We calculated in-plane heat conduction in a 50 nm film of a model crystal whose phonons travel four times faster along *a* and *b* than along *c*. When the crystal is tilted, the imposed gradient also drives heat towards the surfaces. No net heat can leave there, so a transverse temperature gradient builds up and drives an opposing in-plane current (Fig. 1, orange).

This correction is minor within 5° of either end of the tilt range, where it stays below 10% of the film conductivity. At intermediate tilts it is a leading term. At the minimum of the orange curve it cancels just over half of the direct contribution (pink). The fractional cancellation peaks at a larger tilt, near 45°: about 22 of 32 W/(m K) is lost, and neglecting the transverse gradient would overestimate the conductivity roughly threefold.

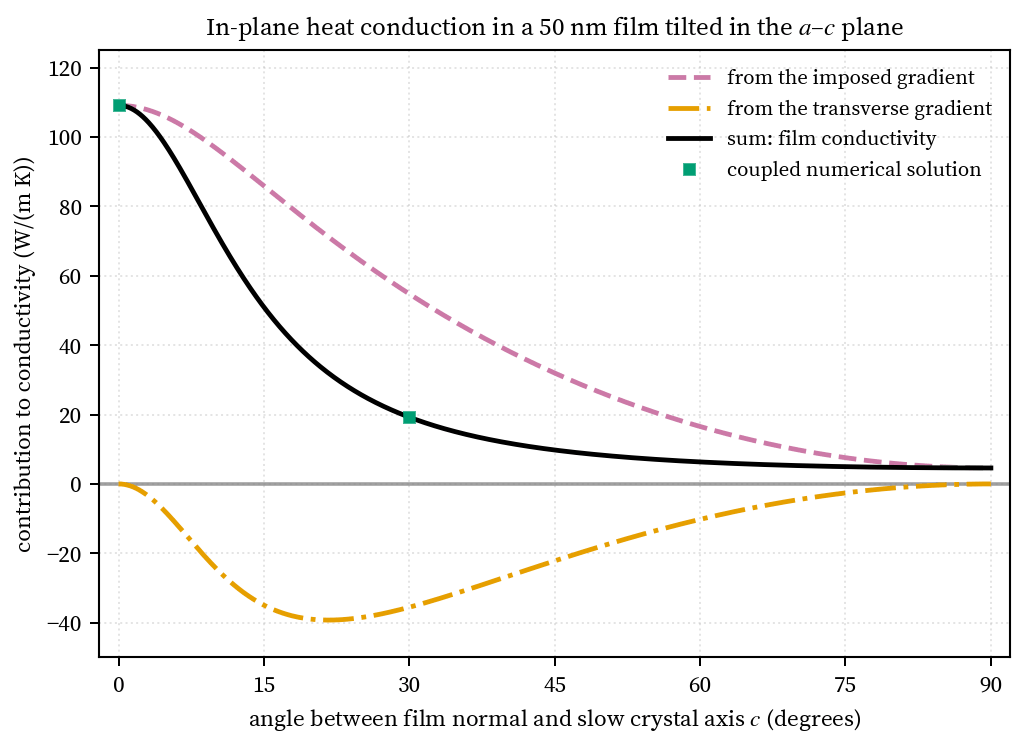

**Figure 1.** In-plane conductivity of the film (black) against tilt, separated into contributions from the imposed (pink, dashed) and transverse (orange, dash-dotted) temperature gradients. Curves: phonon Boltzmann transport with ellipsoidal dispersion, a single 20 ps lifetime and diffuse surfaces. Squares: numerical solutions with the temperature profile and phonon populations solved together.